# Kinetic edges of the ALD temperature window

In the model of atomic layer deposition (ALD) laid down below, an unfinished surface reaction limits the temperature from below, and desorption of the adsorbed precursor limits it from above. Each of the two losses is smaller than a fraction $\varepsilon$ in the interval

$$\frac{E_r}{R\,\ln\dfrac{A t_d}{\ln(1/\varepsilon)}}<T<\frac{E_d}{R\,\ln\dfrac{\nu t_p}{-\ln(1-\varepsilon)}},\tag{1}$$

provided that both denominators are positive. The symbols and premises are those of Comment 1.

### 1. What the inequality presupposes

- **P1, sites.** The surface carries $n_s$ equivalent, independent sites per unit area. Each holds at most one precursor molecule, and $\theta$ is the occupied fraction. The absolute temperature $T$ is uniform and constant through the cycle.
- **P2, dose.** For a time $t_d$ the precursor concentration at the surface is constant. An empty site is filled with probability per unit time $k_r=A\exp(-E_r/RT)$. Desorption is left out during this step; Comment 9 restores it and bounds its effect.
- **P3, purge.** For a time $t_p$ the gas holds no precursor. An occupied site empties with probability per unit time $k_d=\nu\exp(-E_d/RT)$. The departing molecule takes its metal atom with it and does not return.
- **P4, co-reactant.** The rest of the cycle converts every molecule still adsorbed at the end of the purge into one formula unit of film, of volume $\Omega$, and restores $n_s$ empty sites per unit area. No other process adds or removes material.
- **P5, constants.** The prefactors $A$ and $\nu$ and the molar activation energies $E_r$ and $E_d$ are positive and independent of $T$. The gas constant is $R$, and the tolerance obeys $0<\varepsilon<1$.

The subscript $d$ means "dose" on times and lengths, and "desorption" on all other quantities.

### 2. Where the precursor supply is hidden

Both $A$ and $\nu$ have the dimension of inverse time, so the arguments of the logarithms in (1) are pure numbers. If the adsorption is of first order in the gas concentration $C$, then $A=A'C$ with a second-order prefactor $A'$. The dose then enters (1) through the exposure $Ct_d$, and doubling the concentration has the same effect as doubling the dose time. In this reading P5 requires that $C$ be held fixed while $T$ is varied.

### 3. From two rate laws to the growth per cycle

By P4 each cycle starts from $\theta=0$. During the dose the empty fraction $1-\theta$ is filled at the rate $k_r$ per site:

$$\frac{d\theta}{dt}=k_r(1-\theta).$$

Separation of variables gives $-\ln(1-\theta)=k_rt$. The coverage at the end of the dose is therefore

$$\theta_1=1-e^{-x},\qquad x\equiv k_rt_d=At_d\,e^{-E_r/RT}.\tag{2}$$

During the purge $d\theta/dt=-k_d\theta$, with the initial value $\theta_1$. Separation gives $\ln(\theta/\theta_1)=-k_dt$, and the coverage at the end of the purge is

$$\theta_2=\theta_1e^{-y},\qquad y\equiv k_dt_p=\nu t_p\,e^{-E_d/RT}.\tag{3}$$

By P4 the $n_s\theta_2$ molecules that remain per unit area become a layer of thickness $n_s\theta_2\Omega$. The growth per cycle is thus

$$g=g_0Y,\qquad g_0=n_s\Omega,\qquad Y=(1-e^{-x})\,e^{-y}.\tag{4}$$

Here $g_0$ is the saturated growth per cycle and $Y$ is the yield of the cycle. Since P4 resets the surface, every cycle has the same yield, and a film grown in $N$ cycles has the thickness $Ng$.

### 4. What is meant by a loss

The two factors of $Y$ define two losses:

$$\delta_r=e^{-x},\qquad \delta_d=1-e^{-y}.\tag{5}$$

The reaction loss $\delta_r$ is the fraction of the sites that the dose leaves empty. The desorption loss $\delta_d$ is the fraction of the adsorbed molecules that the purge removes. Differentiation of (2) and (3) gives

$$\frac{dx}{dT}=\frac{E_r}{RT^2}\,x,\qquad \frac{dy}{dT}=\frac{E_d}{RT^2}\,y,\tag{6}$$

and both derivatives are positive. Hence $\delta_r$ falls with temperature and $\delta_d$ rises. Each loss passes through $\varepsilon$ at most once, so each supplies at most one edge. The *window* is defined as the set of temperatures at which both $\delta_r<\varepsilon$ and $\delta_d<\varepsilon$.

### 5. The lower edge, and why it holds a logarithm of a logarithm

The first logarithm undoes the exponential in time. The condition $e^{-x}<\varepsilon$ is equivalent to

$$x>x_\varepsilon,\qquad x_\varepsilon\equiv\ln(1/\varepsilon).$$

The second logarithm undoes the Arrhenius factor. Inserting (2) and dividing by $At_d$ gives $e^{-E_r/RT}>x_\varepsilon/(At_d)$, or

$$\frac{E_r}{RT}<\ln\frac{At_d}{x_\varepsilon}.$$

The left side is positive. If $At_d\le x_\varepsilon$, the right side is not, and no temperature meets the condition: $x$ stays below its high-temperature limit $At_d$, which is itself too small. If $At_d>x_\varepsilon$, both sides are positive, and taking reciprocals reverses the inequality:

$$T>T_-\equiv\frac{E_r}{R\ln(At_d/x_\varepsilon)}.\tag{7}$$

### 6. The upper edge, and what replacing the threshold by $\varepsilon$ does

The condition $1-e^{-y}<\varepsilon$ is equivalent to

$$y<y_\varepsilon,\qquad y_\varepsilon\equiv-\ln(1-\varepsilon).$$

Inserting (3) and taking the logarithm gives

$$\frac{E_d}{RT}>\ln\frac{\nu t_p}{y_\varepsilon}.$$

If $\nu t_p\le y_\varepsilon$, every temperature meets this condition, and there is no upper edge. If $\nu t_p>y_\varepsilon$, taking reciprocals gives

$$T<T_+\equiv\frac{E_d}{R\ln(\nu t_p/y_\varepsilon)}.\tag{8}$$

Equations (7) and (8) together are (1).

The series $y_\varepsilon=\varepsilon+\varepsilon^2/2+\dots$ leads to the small-tolerance form of the upper edge,

$$T_+^0=\frac{E_d}{R\ln(\nu t_p/\varepsilon)}.\tag{9}$$

Its error can be bounded. The threshold is the integral $y_\varepsilon=\int_0^\varepsilon ds/(1-s)$, whose integrand lies between $1$ and $1/(1-\varepsilon)$. Therefore $\varepsilon<y_\varepsilon<\varepsilon/(1-\varepsilon)$, which gives $0<\ln(y_\varepsilon/\varepsilon)<y_\varepsilon$. Dividing (8) by (9) then yields

$$0<\frac{T_+}{T_+^0}-1=\frac{\ln(y_\varepsilon/\varepsilon)}{\ln(\nu t_p/y_\varepsilon)}<\frac{y_\varepsilon}{\ln(\nu t_p/y_\varepsilon)}.\tag{10}$$

So $T<T_+^0$ is a sufficient condition for $\delta_d<\varepsilon$, whereas $T<T_+$ is both necessary and sufficient.

### 7. How the edges respond to the times and to the tolerance

Logarithmic differentiation of (7) and (8) gives

$$\frac{\partial\ln T_-}{\partial\ln t_d}=-\frac{RT_-}{E_r},\qquad \frac{\partial\ln T_+}{\partial\ln t_p}=-\frac{RT_+}{E_d}.\tag{11}$$

A longer dose lowers the lower edge and widens the window. A longer purge lowers the upper edge and narrows it. The edges thus depend on the timing of the cycle as well as on the four kinetic constants.

The tolerance enters the two edges differently, because the reaction has to run nearly to completion while the desorption has to stay near its start. Tightening the tolerance from $\varepsilon$ to $\varepsilon^2$ doubles $x_\varepsilon$ and so lowers $1/T_-$ by $(R/E_r)\ln 2$. The same change raises $1/T_+^0$ by $(R/E_d)\ln(1/\varepsilon)$. Both edges move inward.

### 8. Two losses below $\varepsilon$ are not one loss below $\varepsilon$

The total loss of growth per cycle follows from (4) and (5):

$$\Lambda\equiv1-\frac{g}{g_0}=1-(1-\delta_r)(1-\delta_d)=\delta_r+\delta_d-\delta_r\delta_d.\tag{12}$$

It increases with each of its two arguments. Inside the window, therefore,

$$\Lambda<2\varepsilon-\varepsilon^2,\qquad\text{or}\qquad(1-\varepsilon)^2<\frac{g}{g_0}<1.$$

This is the sense in which the growth per cycle has a plateau between $T_-$ and $T_+$.

Equation (12) also gives $\max(\delta_r,\delta_d)\le\Lambda\le\delta_r+\delta_d$. By the left inequality, (1) is a necessary condition for $\Lambda<\varepsilon$. By the right inequality, (1) written with $\varepsilon/2$ in place of $\varepsilon$ is a sufficient one.

### 9. The desorption that P2 left out

If occupied sites also empty at the rate $k_d$ during the dose, the rate law becomes $d\theta/dt=k_r(1-\theta)-k_d\theta$. With the integrating factor $e^{(k_r+k_d)t}$ and $\theta(0)=0$, the coverage at the end of the dose is

$$\tilde\theta_1=k_r\int_0^{t_d}e^{-(k_r+k_d)s}\,ds=\frac{k_r}{k_r+k_d}\left[1-e^{-(k_r+k_d)t_d}\right].\tag{13}$$

Dropping $k_d$ from the integrand raises the integral and turns it into $\theta_1$, so $\tilde\theta_1<\theta_1$. Dropping $k_d$ from the exponent in the last form lowers the bracket, so $\tilde\theta_1>\theta_1k_r/(k_r+k_d)$. The purge multiplies both coverages by the same factor $e^{-y}$. The corrected yield $\tilde Y=\tilde\theta_1e^{-y}$ therefore obeys

$$0<1-\frac{\tilde Y}{Y}<\frac{k_d}{k_r}=\frac{t_d}{t_p}\,\frac{y}{x}<\frac{t_d}{t_p}\,\frac{y_\varepsilon}{x_\varepsilon},\tag{14}$$

where the last step holds inside the window, since there $x>x_\varepsilon$ and $y<y_\varepsilon$. The omitted loss is thus below $\varepsilon$ throughout the window whenever $t_d/t_p\le\varepsilon x_\varepsilon/y_\varepsilon$. Comments 10 to 12 use P2 as first stated.

### 10. When the edges cross

Let both edges be finite, and define $m=E_d/E_r$. The window contains temperatures when $T_-<T_+$. Multiplying this inequality by the two positive logarithms gives

$$E_r\ln\frac{\nu t_p}{y_\varepsilon}<E_d\ln\frac{At_d}{x_\varepsilon}.$$

Division by $E_d$ and exponentiation turn it into a condition on the dose time:

$$t_d>\frac{x_\varepsilon}{A}\left(\frac{\nu t_p}{y_\varepsilon}\right)^{1/m}.\tag{15}$$

At equality the edges meet and the window vanishes. For a shorter dose, every temperature high enough to bring $\delta_r$ below $\varepsilon$ already puts $\delta_d$ above $\varepsilon$. The film still grows according to (4), but no temperature meets the tolerance.

### 11. In spatial ALD one speed sets both times

Let the substrate move at the speed $v$ through a dose zone of length $L_d$ and then through a purge zone of length $L_p$. Take the zone boundaries as sharp and the concentration in the dose zone as independent of $v$. Each point of the surface then follows P2 and P3 with $t_d=L_d/v$ and $t_p=L_p/v$. With the two characteristic speeds

$$u_r=\frac{AL_d}{x_\varepsilon},\qquad u_d=\frac{\nu L_p}{y_\varepsilon},$$

the edges become, for $v$ below both of them,

$$\frac1{T_-}=\frac{R}{E_r}\ln\frac{u_r}{v},\qquad\frac1{T_+}=\frac{R}{E_d}\ln\frac{u_d}{v}.\tag{16}$$

Both edges rise with speed. Their reciprocals are linear in $\ln v$, with the slopes $-R/E_r$ and $-R/E_d$. From here on assume $E_d>E_r$ and $u_d>u_r$. The first assumption makes $1/T_-$ fall faster than $1/T_+$, so that the difference $1/T_- - 1/T_+$ decreases as $v$ rises.

At the crossing both lines of (16) hold with one temperature $T_c$ and one speed $v_c$:

$$\frac{E_r}{RT_c}=\ln\frac{u_r}{v_c},\qquad\frac{E_d}{RT_c}=\ln\frac{u_d}{v_c}.$$

Subtracting the first equation from the second eliminates $v_c$ and gives $T_c$. Putting $T_c$ back into the first gives $v_c$:

$$T_c=\frac{E_d-E_r}{R\ln(u_d/u_r)},\qquad v_c=u_r\left(\frac{u_r}{u_d}\right)^{1/(m-1)}.\tag{17}$$

The two assumptions make $T_c$ positive and $v_c$ smaller than $u_r$, so the crossing lies in the range where (16) holds. The difference of the two lines vanishes at $v_c$ and has a known slope, so it can be written

$$\frac1{T_-}-\frac1{T_+}=R\left(\frac1{E_r}-\frac1{E_d}\right)\ln\frac{v_c}{v}.\tag{18}$$

The window is open for $v<v_c$ and has vanished for $v\ge v_c$. By (17), $v_c$ is proportional to $(AL_d)^{m/(m-1)}L_p^{-1/(m-1)}$. On logarithmic scales, lengthening the dose zone is therefore $m$ times as effective in raising $v_c$ as shortening the purge zone.

### 12. A tolerance on the total loss fails before the edges cross

At the crossing $\delta_r=\delta_d=\varepsilon$, so the total loss there is $2\varepsilon-\varepsilon^2$, which exceeds $\varepsilon$. The speed limit for $\Lambda<\varepsilon$ has to be found from the maximum of the yield. Equations (4) and (6) give

$$\frac{d\ln Y}{dT}=\frac{E_r}{RT^2}\left[\frac{x}{e^x-1}-my\right].$$

The function $(e^x-1)/x=1+x/2+x^2/6+\dots$ increases with $x$, so its reciprocal falls with $T$, while $my$ rises. The bracket starts from $1$ at low temperature and decreases steadily. It has at most one zero, and that zero is the maximum of $Y$. The temperature $T_{\rm opt}$ of least loss $\Lambda_{\min}$ thus solves

$$\frac{x}{e^x-1}=my.\tag{19}$$

Eliminating $T$ between (2) and (3) gives $y=\nu L_p\,v^{m-1}(x/AL_d)^m$. For $m>1$ a higher speed means a larger $y$ at every $x$, so the best yield falls as $v$ rises. The limiting speed $v_*$ is reached when the best yield equals $1-\varepsilon$. Inserting (19) into (4) gives the values of $x$ and $y$ at that point:

$$(1-e^{-x_*})\exp\left[-\frac{x_*}{m(e^{x_*}-1)}\right]=1-\varepsilon,\qquad y_*=\frac{x_*}{m(e^{x_*}-1)}.\tag{20}$$

The left side of the first equation rises steadily from $0$ to $1$, so there is one root. Each of its two factors is below $1$, so each must exceed $1-\varepsilon$. This means $x_*>x_\varepsilon$ and $y_*<y_\varepsilon$.

The conditions $x=x_*$ and $y=y_*$ have the same form as the crossing conditions $x=x_\varepsilon$ and $y=y_\varepsilon$. The limiting temperature $T_*$ and speed $v_*$ therefore follow from (17) with the thresholds replaced, and

$$\frac{v_*}{v_c}=\left(\frac{x_\varepsilon}{x_*}\right)^{m/(m-1)}\left(\frac{y_*}{y_\varepsilon}\right)^{1/(m-1)}<1.\tag{21}$$

### 13. Numerical illustration: ZnO with millisecond exposures

**Inputs.** A substrate moves at 1 m/s through a zinc-precursor zone of length 5 mm and a purge zone of length 20 mm. The dose lasts 5 ms and the purge 20 ms. The tolerance is $\varepsilon$ = 0.01.

The following are assumed parameters of a model process: $A$ = 1.0 × 10⁶ s⁻¹, $E_r$ = 25 kJ/mol, $\nu$ = 1.0 × 10¹³ s⁻¹, $E_d$ = 130 kJ/mol and $n_s$ = 7 nm⁻². The temperatures, speeds and growth values that follow belong to this model and are not measured properties of ZnO deposition.

The film is taken to be dense wurtzite ZnO, with the compiled room-temperature lattice constants $a$ = 3.25 Å and $c$ = 5.207 Å (arXiv:1206.3780). The hexagonal cell has the volume $\sqrt3\,a^2c/2$ and holds two formula units. Hence $\Omega=\sqrt3\,a^2c/4$ = 23.8 Å³, and (4) gives $g_0$ = 0.1667 nm.

**Edges.** The thresholds are $x_\varepsilon$ = 4.605 and $y_\varepsilon$ = 0.01005. The logarithms in (7) and (8) are $\ln(At_d/x_\varepsilon)$ = 6.990 and $\ln(\nu t_p/y_\varepsilon)$ = 30.62. Both are positive, and the window runs from

$T_-$ = 430.2 K to $T_+$ = 510.6 K.

The small-tolerance form (9) lies 0.084 K below $T_+$.

**Interior.** Equation (19) puts the least loss at $T_{\rm opt}$ = 466.4 K. There $\Lambda_{\min}$ = 0.091 % and $g$ = 0.1666 nm. By (14), desorption during the dose would lower the yield by less than 0.055 % anywhere in the window. At $T_{\rm opt}$, (13) gives a relative reduction of 0.0017 %.

**Speed.** With the zone lengths fixed, (16) and (19) give:

| $v$ (m/s) | $t_d$ (ms) | $T_-$ (K) | $T_+$ (K) | $\Lambda_{\min}$ (%) |
|---|---|---|---|---|
| 1 | 5 | 430 | 511 | 0.0912 |
| 2 | 2.50 | 478 | 522 | 0.483 |
| 3 | 1.67 | 510 | 530 | 1.17 |
| 5 | 1 | 559 | 539 | 3.15 |

Here $m$ = 5.2, $u_r$ = 1090 m/s and $u_d$ = 1.99 × 10¹³ m/s, so both assumptions of Comment 11 hold. By (17) the edges cross at $T_c$ = 534 K and $v_c$ = 3.91 m/s, where the dose lasts 1.28 ms.

For the total loss, (20) gives $x_*$ = 5.31 and $y_*$ = 0.00508. The limit is then $v_*$ = 2.79 m/s, reached at $T_*$ = 516 K with a dose of 1.79 ms.

The first two rows of the table lie below $v_*$, and the total loss can be held under $\varepsilon$. The third lies between $v_*$ and $v_c$: each loss can be held under $\varepsilon$, but their total cannot. In the fourth row $T_->T_+$, and the window has vanished.

The plot below shows the edges (16) and the temperature of least loss from (19) against the speed, for $L_d$ = 5 mm, $L_p$ = 20 mm and $\varepsilon$ = 0.01. The lower edge rises faster than the upper one, so the window between them narrows and closes at $v_c$ = 3.91 m/s and $T_c$ = 534 K. Between $v_*$ = 2.79 m/s and $v_c$ the window is still open, but the total loss exceeds $\varepsilon$ even at $T_{\rm opt}$.

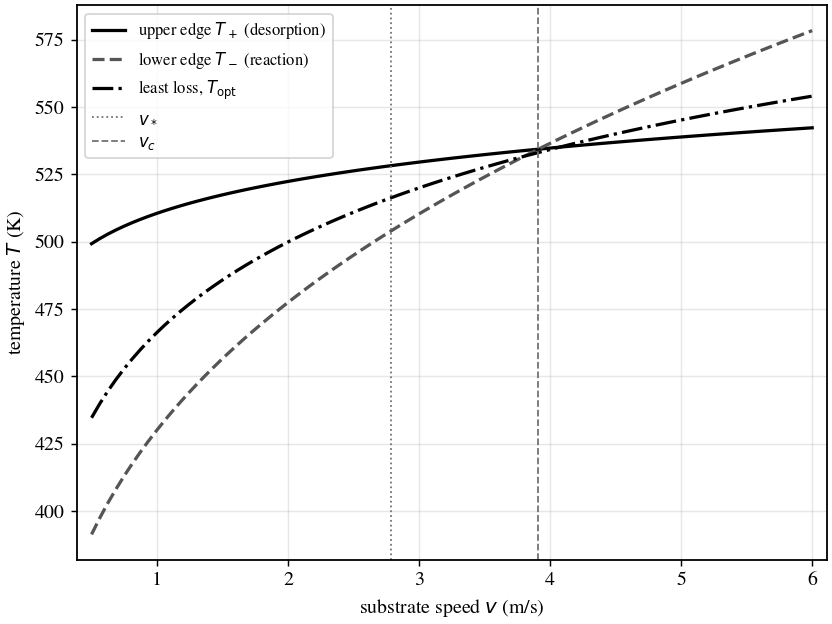

